Appendix: Limits and scaling of the Born–Mayer lattice energy

A.1 Model

Take a static lattice of point charges ±ze at zero pressure, without thermal or zero-point motion, and let it deform by uniform scaling. With nearest-neighbour distance r, the volume per formula unit is V = cr³. The energy per formula unit, measured from separated ions and written in SI units, is

U(r) = −A/r + B exp(−r/ρ),  A = Mz²e²/(4πε₀).  (1)

Here M is the Madelung constant referred to r, B > 0 is the repulsion strength summed over neighbours, and ρ > 0 is the hardness parameter. The cubic cell of rock salt has edge a = 2r and holds four formula units, so c = 2.

The equilibrium condition U′(r₀) = 0 gives B exp(−r₀/ρ) = Aρ/r₀². Eliminating B from U₀ = U(r₀) and from the bulk modulus K = V d²U/dV² = U″(r₀)/(9cr₀) yields

U₀ = −(A/r₀)(1 − ρ/r₀),  K = A(r₀/ρ − 2)/(9cr₀⁴).  (2)

The lattice energy is −U₀.

A.2 Dimensional analysis

The three parameters A, B and ρ involve two dimensions, energy and length, and so form one dimensionless group, b = Bρ/A. With x = r/ρ, the reduced energy is u = Uρ/A = −1/x + b exp(−x). Its stationary points obey

b = exp(x)/x²,  u = (1 − x)/x².  (3)

The quantities A, r₀ and K likewise form one group, κ = 9cKr₀⁴/A. By (2), x₀ = r₀/ρ = κ + 2, so

ρ = r₀/(κ + 2),  U₀ = −(A/r₀)(κ + 1)/(κ + 2).  (4)

For K > 0 the lattice energy therefore lies between one half and the whole of the Madelung energy A/r₀.

A.3 Small and large bulk modulus

Hold A and r₀ fixed and expand 1/(κ + 2) as a geometric series. In the soft regime, κ ≪ 1,

ρ/r₀ = 1/2 − κ/4 + O(κ²),  U₀ = −(A/r₀)[1/2 + κ/4 + O(κ²)].  (5)

In the hard-core regime, κ ≫ 1,

ρ/r₀ = 1/κ − 2/κ² + O(κ⁻³),  U₀ = −(A/r₀)[1 − 1/κ + 2/κ² + O(κ⁻³)].  (6)

The leading terms of ρ/r₀ meet at κ = 2. This crossover also separates the domains of convergence of the two series, because (4) has its pole at κ = −2. There ρ = r₀/4 and b = exp(4)/16 = 3.41.

The sensitivities to the modulus follow from (4):

∂ln ρ/∂ln K = −κ/(κ + 2),  ∂ln|U₀|/∂ln K = κ/[(κ + 1)(κ + 2)].

The second vanishes in both limits and peaks at κ = √2, with the value 3 − 2√2 = 0.172.

A.4 Small and large repulsion strength

The function exp(x)/x² has its minimum b* = exp(2)/4 = 1.85 at x = 2. For b < b* there is no equilibrium. For b > b*, u has a maximum at x₁ < 2 and a minimum at x₀ > 2. Since U → −∞ as r → 0, this minimum is local, and a barrier ΔU separates it from collapse.

Near threshold put δ = ln(b/b*) and y = x − 2. Equation (3) becomes δ = y − 2 ln(1 + y/2) = y²/4 − y³/12 + …, with roots y = ±2√δ + 2δ/3 + …. The upper root gives

κ = 2√δ + 2δ/3 + O(δ^(3/2)).  (7)

To leading order du/dx = (y²/4 − δ)/4. Integration between the roots gives ΔU ≈ (2/3)(A/ρ)δ^(3/2). Thus K vanishes as δ^(1/2) and the barrier as δ^(3/2).

For large b put L = ln b and iterate x₀ = L + 2 ln x₀:

κ + 2 = L + 2 ln L + 4(ln L)/L + O((ln L)²/L²).  (8)

The maximum moves to x₁ ≈ 1/√b, where U ≈ B(1 − 2/√b). Between these regimes the barrier top crosses the energy of the separated ions at x₁ = 1, that is, at b = exp(1).

The truncated forms (7) and (8) are compared with the exact κ = x₀ − 2 from (3) as functions of b, the only parameter on which κ depends. Form (7) follows the rise from zero at b* = 1.85 but falls short at large b, whereas (8) is accurate at large b and turns spuriously negative near threshold. The two cross close to the value b = 24.2 fitted to lithium fluoride in Section A.6, where both lie only a few percent below the exact curve.

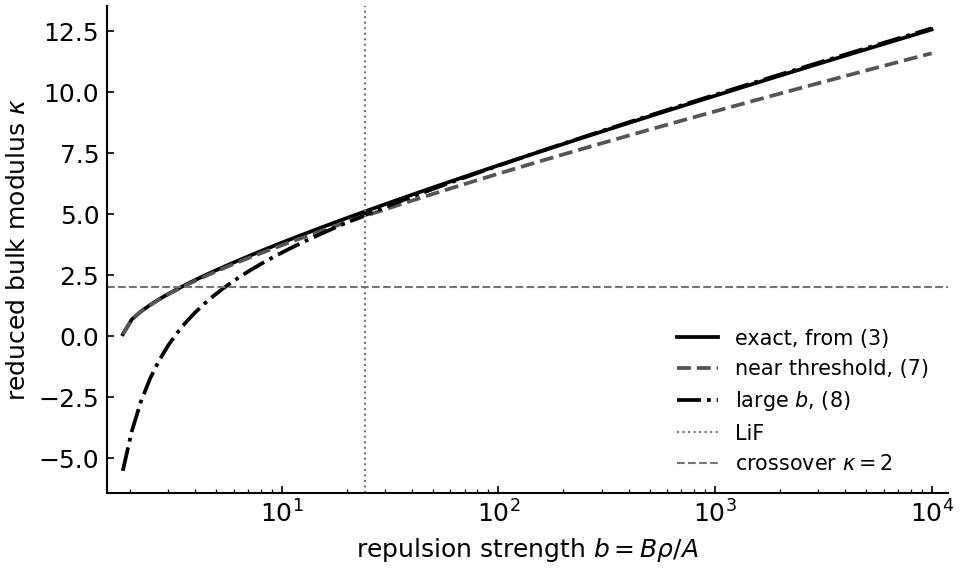

A.5 Scaling with charge and range

At fixed B, b is proportional to ρ/z². Small charge or long range therefore leads to (8), while increasing z or decreasing ρ leads to (7) and then to collapse. From (3), d ln b = κ d ln x₀, and (2) gives

d ln(r₀/ρ)/d ln b = 1/κ,
d ln(|U₀|ρ/A)/d ln b = −1/(κ + 1),
d ln(Kρ⁴/A)/d ln b = (2 − 3κ)/κ².

For large κ, then, r₀ ∝ ρ, |U₀| ∝ z²/ρ and K ∝ z²/ρ⁴, with corrections of order 1/κ to the exponents. At fixed B and ρ, for example, ∂ln|U₀|/∂ln z = 2 + 2/(κ + 1). At fixed A and ρ, K is greatest at κ = 2/3; a stronger repulsion beyond that point expands the lattice and lowers K.

A.6 Lithium fluoride

We use the compiled values a = 4.028 Å (room temperature; listed in "Compression behavior of lithium fluoride"), C₁₁ = 113.55 GPa and C₁₂ = 47.6 GPa (Oses 2018; temperature not stated). We treat them as static-lattice values and take z = 1, so the results below are those of model (1) fitted to these data.

Cubic symmetry gives K = (C₁₁ + 2C₁₂)/3 = 69.6 GPa. Benson's series for rock salt, M = 12π Σ sech²[(π/2)√(m² + n²)] over positive odd m and n, gives M = 1.7476. With r₀ = a/2 = 2.014 Å,

A/r₀ = 12.49 eV,
κ = 5.11,
ρ = 0.283 Å,
B = 2.15 keV,
b = 24.2,
U₀ = −10.74 eV per formula unit, or −1036 kJ/mol.

Since κ > 2, the fit lies on the hard-core side of the crossover. Series (6) gives U₀ = −10.05 eV through order 1/κ and −11.01 eV through order 1/κ², bracketing the full value. With δ = 2.57 and L = 3.19, the truncated forms (7) and (8) give κ = 4.92 and 4.96, which differ from the fitted value by 3.6% and 2.9%.

To first order, a 1% increase in K lowers ρ by 0.72% and raises the lattice energy by 0.12%. At the fitted B and ρ, the lattice energy has the local charge exponent 2.33, and the minimum disappears when the charge number is raised by the factor √(b/b*) = 3.62.